# How much activator does a solder powder need?

A flux activator removes the oxide on solder powder by an acid–base reaction. The oxide sits on the surface, while the powder is weighed by its volume, so the acid demand per mass depends on particle size. This guide finds which average size sets the demand. At each **Predict** line, write down an answer before reading on.

**Premises and conventions**

- Each particle is a metal sphere of diameter $d$ and density $\rho_s$, covered by an oxide shell of thickness $h$. The diameter $d$ excludes the shell.
- All particles share the same $h$, the same oxide and the same $\rho_s$.
- "Mass of solder" means the mass of the metal spheres.
- $V_{ox}$ is the volume of one mole of oxide formula units.
- Each acid group delivers one proton, all oxide is converted, and the powder oxide is the sole consumer of acid groups.
- $\langle\,\cdot\,\rangle$ is an average over particles by number, and $\bar d=\langle d\rangle$.

## Problem 1: From oxide thickness to acid groups

An acid group is written HA. (a) How many groups $n_a$ does one formula unit of SnO consume when it turns into a salt and water? What is the number for SnO₂? (b) Find the amount of acid groups per area of a flat oxide layer.

**Predict:** does the count follow the number of tin atoms or the number of oxygen atoms?

### Solution

(a) Each oxide ion leaves as water and takes up two protons for this. The count follows the oxygen atoms:

$$\mathrm{SnO+2\,HA\rightarrow SnA_2+H_2O},\qquad \mathrm{SnO_2+4\,HA\rightarrow SnA_4+2\,H_2O}.$$

Hence $n_a=2$ for SnO and $n_a=4$ for SnO₂.

(b) A layer of area $S$ has volume $Sh$ and contains $Sh/V_{ox}$ moles of formula units. The acid groups per area are therefore

$$\sigma=\frac{n_a h}{V_{ox}} .$$

Take a model layer of SnO with an assumed thickness of 3 nm and an assumed molar volume of 21 cm³/mol. Multiplying $\sigma$ by the Avogadro constant gives 172 acid groups per square nanometre.

## Problem 2: One sphere

Find the volume of the oxide shell on one sphere. Then take $h\ll d$ and derive the acid groups per mass of solder, $q_1(d)$.

**Predict:** if the diameter is halved at fixed $h$, what happens to the demand per mass?

### Solution

The shell extends from radius $d/2$ to $d/2+h$:

$$V_{shell}=\int_{d/2}^{d/2+h}4\pi r^2\,dr=\frac{\pi}{6}\left[(d+2h)^3-d^3\right].$$

Expanding the cube gives

$$V_{shell}=\pi d^2h\left(1+\frac{2h}{d}+\frac{4h^2}{3d^2}\right).$$

To leading order in $h/d$ this is surface times thickness, $\pi d^2h$. The acid groups number $n_a\pi d^2h/V_{ox}$ in moles, and the metal mass is $\rho_s\pi d^3/6$. Their ratio is

$$q_1(d)=\frac{A}{d},\qquad A=\frac{6hn_a}{\rho_sV_{ox}} .$$

Halving the diameter doubles the demand per mass. The factor 6 comes from the ratio of surface to volume of a sphere, $\pi d^2/(\pi d^3/6)=6/d$.

The units agree: $h/d$ and $n_a$ are pure numbers, and $1/(\rho_sV_{ox})$ has the unit mol/kg.

## Problem 3: A powder of many sizes

A powder contains particles of different diameters. (a) Derive its demand $q$ per mass. (b) Show that the same result follows from a mass-weighted average of $1/d$. (c) Apply it to equal numbers of particles with diameters $d_0$ and $2d_0$.

**Predict:** for the mixture in (c), which single diameter would give the same demand? Is it the mean, $\tfrac32d_0$?

### Solution

(a) Acid groups add up over the particles, and so does mass. The demand of the powder is the ratio of the two totals. With thin shells,

$$q=\frac{\sum_i n_a\pi d_i^2h/V_{ox}}{\sum_i\rho_s\pi d_i^3/6}
=\frac{6hn_a}{\rho_sV_{ox}}\,\frac{\langle d^2\rangle}{\langle d^3\rangle}.$$

The number of particles cancels. With the **Sauter diameter**

$$d_{32}=\frac{\langle d^3\rangle}{\langle d^2\rangle}$$

the result is

$$\boxed{\,q=\frac{6hn_a}{\rho_sV_{ox}d_{32}}=\frac{A}{d_{32}}\,}$$

A powder thus needs as much acid per mass as a powder of equal spheres with diameter $d_{32}$.

(b) Particle $i$ holds the mass share $w_i=d_i^3/\sum_jd_j^3$. Then

$$\sum_i\frac{w_i}{d_i}=\frac{\sum_id_i^2}{\sum_jd_j^3}=\frac1{d_{32}} .$$

Averaging $q_1=A/d$ with mass shares therefore reproduces $q$. This form is useful when the sizes are reported by mass.

(c) For the two-size mixture,

$$d_{32}=\frac{d_0^3+8d_0^3}{d_0^2+4d_0^2}=\frac95\,d_0 .$$

This exceeds the mean $\tfrac32d_0$. The large particles hold $\tfrac89$ of the mass, so they dominate the average per mass.

## Problem 4: Which mean diameter is on the label?

A powder may be described by its number mean $\bar d$ or by its mass-weighted mean diameter, $d_{43}=\langle d^4\rangle/\langle d^3\rangle$. Show that

$$\bar d\le d_{32}\le d_{43},$$

and translate this into bounds on the acid demand.

**Predict:** a label states one mean diameter $D$, and the demand is estimated as $A/D$. For which of the two means is this estimate too high?

### Solution

Let $p_i$ be the number share of diameter $d_i$. For the lower bound, form the double sum

$$\frac12\sum_{i,j}p_ip_j(d_i-d_j)(d_i^2-d_j^2)=\langle d^3\rangle-\langle d\rangle\langle d^2\rangle .$$

Each term on the left equals $\tfrac12p_ip_j(d_i-d_j)^2(d_i+d_j)$ and is not negative. Dividing by $\langle d^2\rangle$ gives $d_{32}\ge\bar d$.

For the upper bound, use

$$\frac12\sum_{i,j}p_ip_j\,d_i^2d_j^2(d_i-d_j)^2=\langle d^2\rangle\langle d^4\rangle-\langle d^3\rangle^2\ge0 .$$

Dividing by $\langle d^2\rangle\langle d^3\rangle$ gives $d_{43}\ge d_{32}$. Equality holds in both cases when all particles have the same diameter. With two or more sizes present, both inequalities are strict.

The demand is therefore bracketed:

$$\frac{A}{d_{43}}\le q\le\frac{A}{\bar d}.$$

For a powder with a spread of sizes, the estimate $A/D$ is too high if $D$ is the number mean and too low if $D$ is the mass-weighted mean.

A second trap is to average $q_1=A/d$ by number, which gives $A\langle1/d\rangle$. The Cauchy–Schwarz inequality gives $1\le\langle d\rangle\langle1/d\rangle$, so

$$A\langle1/d\rangle\ge\frac{A}{\bar d}\ge q .$$

The number average of the single-particle demands therefore lies even further above $q$ than $A/\bar d$ does, or equals it when all sizes coincide.

## Problem 5: A symmetric spread

Suppose that the number distribution is symmetric about $\bar d$, with standard deviation $s$. Express $d_{32}$ by $\bar d$ and $c=s/\bar d$.

**Predict:** at fixed $\bar d$, does a wider spread raise or lower the acid demand per mass?

### Solution

Write $d=\bar d+\delta$. Symmetry gives $\langle\delta\rangle=\langle\delta^3\rangle=0$, and $\langle\delta^2\rangle=s^2$. Then

$$\langle d^2\rangle=\bar d^2+s^2,\qquad \langle d^3\rangle=\bar d^3+3\bar ds^2,$$

and

$$d_{32}=\bar d\,\frac{1+3c^2}{1+c^2}=\bar d\left(3-\frac{2}{1+c^2}\right).$$

The bracket grows with $c$. A wider symmetric spread at fixed number mean raises $d_{32}$ and lowers the demand:

$$q=\frac{A}{\bar d}\,\frac{1+c^2}{1+3c^2}.$$

The small particles added by the spread do have a high demand per mass. The large particles added with them bring more mass, and this second effect wins.

## Problem 6: The cost of the thin-shell step

Problem 3 replaced each shell volume by $\pi d^2h$. Keep the full shell volume of Problem 2 and find the corrected demand of the powder.

**Predict:** does curvature raise or lower the demand at a given $h$?

### Solution

The full shell volume is $\pi h\left(d^2+2hd+\tfrac43h^2\right)$. Averaging it over the particles replaces $\langle d^2\rangle$ in the numerator of $q$ by $\langle d^2\rangle+2h\bar d+\tfrac43h^2$. Thus

$$q_{shell}=q\,(1+\varepsilon),\qquad
\varepsilon=\frac{2h\bar d}{\langle d^2\rangle}+\frac{4h^2}{3\langle d^2\rangle}.$$

Curvature raises the demand, because the shell lies outside the metal sphere and its outer layers have a larger area. Since $\langle d^2\rangle\ge\bar d^2$,

$$\varepsilon\le\frac{2h}{\bar d}+\frac{4h^2}{3\bar d^2}.$$

The thin-shell result is thus controlled by $h/\bar d$.

## Problem 7: A Type 6 Sn-Ag-Cu powder

A model Type 6 Sn-Ag-Cu powder has the following made-up particle count:

| Diameter (µm) | Particles counted |
|---:|---:|
| 6 | 200 |
| 10 | 600 |
| 14 | 200 |

The number mean is 10 µm. The oxide is the SnO layer of Problem 1, with the same assumed thickness and molar volume, and the alloy density is an assumed 7.4 g/cm³.

(a) Find $d_{32}$ and each size's share of mass and demand.

(b) Find the acid groups needed per mass of solder.

(c) The activator is glutaric acid, HOOC(CH₂)₃COOH, with a molecular mass of 132.12 amu. The paste holds 8 g of solder per gram of flux. What mass fraction of the flux must be activator?

(d) How does the demand change if all diameters are rescaled so that the mass-weighted mean, instead of the number mean, is 10 µm?

(e) Fines of diameter 2 µm, with the same oxide thickness, enter the original powder and make up a mass fraction of 0.02 of the mixture. By what factor does the demand rise?

**Predict:** which reacts more strongly to the fines in (e), the number mean or the Sauter diameter?

### Solution

**(a) Sauter diameter.** The count gives $\langle d^2\rangle=$ 106.4 µm² and $\langle d^3\rangle=$ 1192 µm³. Their ratio is

$d_{32}=$ 11.2 µm.

The count is symmetric, so Problem 5 applies as a check: with $c^2=$ 0.0640 it gives the same diameter.

A size class with number share $p_i$ holds the mass share $p_id_i^3/\langle d^3\rangle$ and the demand share $p_id_i^2/\langle d^2\rangle$:

| Diameter (µm) | Mass share (%) | Demand share (%) |
|---:|---:|---:|
| 6 | 3.62 | 6.77 |
| 10 | 50.3 | 56.4 |
| 14 | 46.0 | 36.8 |

The demand share divided by the mass share is $d_{32}/d_i$. Classes below the Sauter diameter therefore take more than their mass share of the acid.

**(b) Acid groups per mass.** With $n_a=2$,

$$q=\frac{6hn_a}{\rho_sV_{ox}d_{32}},$$

which gives $q=$ 0.0207 mol of acid groups per kilogram of solder.

Equal spheres of 10 µm would need 0.0232 mol/kg. The number average of the single-particle demands would give 0.0249 mol/kg. Both lie above $q$, as Problem 4 requires. The curvature correction of Problem 6 is $\varepsilon=$ 0.056 %.

**(c) Activator in the flux.** Glutaric acid carries two acid groups per molecule. With molar mass $M$, the activator mass per mass of solder is

$$y=\frac{qM}{2},$$

or 0.137 %. Each gram of flux serves 8 g of solder, so the activator must make up 1.09 % of the flux mass. This is the stoichiometric demand of the model powder under the stated premises.

**(d) The other meaning of the mean.** The original count has $d_{43}=$ 11.7 µm. Let $D$ be the required mass-weighted mean. Multiplying all diameters by $D/d_{43}$ brings the mass-weighted mean to $D$, and $d_{32}$ scales by the same factor. The new Sauter diameter is 9.58 µm, and the demand becomes 0.0242 mol/kg.

This exceeds the value for equal spheres of 10 µm, whereas the demand in (b) lies below it. The same nominal diameter thus leads to demands on either side of $A/D$, depending on which mean it denotes.

**(e) Fines.** Let $w$ be the mass fraction of fines and $d_f$ their diameter. The mass-weighted form of Problem 3 gives

$$\frac1{d_{32}'}=\frac{1-w}{d_{32}}+\frac{w}{d_f},
\qquad
\frac{q'}{q}=1+w\left(\frac{d_{32}}{d_f}-1\right).$$

The demand rises by the factor 1.092.

The number of fines per original particle is

$$\frac{w}{1-w}\,\frac{\langle d^3\rangle}{d_f^3},$$

which equals 3.04. The number mean falls from 10 µm to 3.98 µm, while the Sauter diameter falls from 11.2 µm to 10.3 µm. The number mean reacts more strongly. An acid dose scaled with the inverse number mean would be raised by a factor of 2.51, far beyond the factor that the added oxide surface requires.

The addition of fines in part (e) is plotted here for a varying mass fraction $w$, with the original powder, the oxide thickness and the fines diameter of 2 µm held fixed. The required demand rises slowly along a straight line, while the dose scaled with the inverse number mean climbs steeply from the first traces of fines and stays far above it.

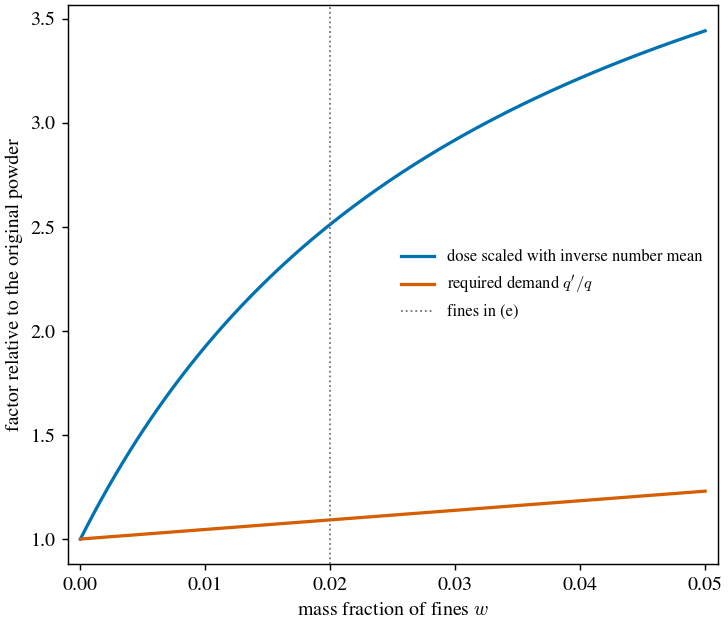

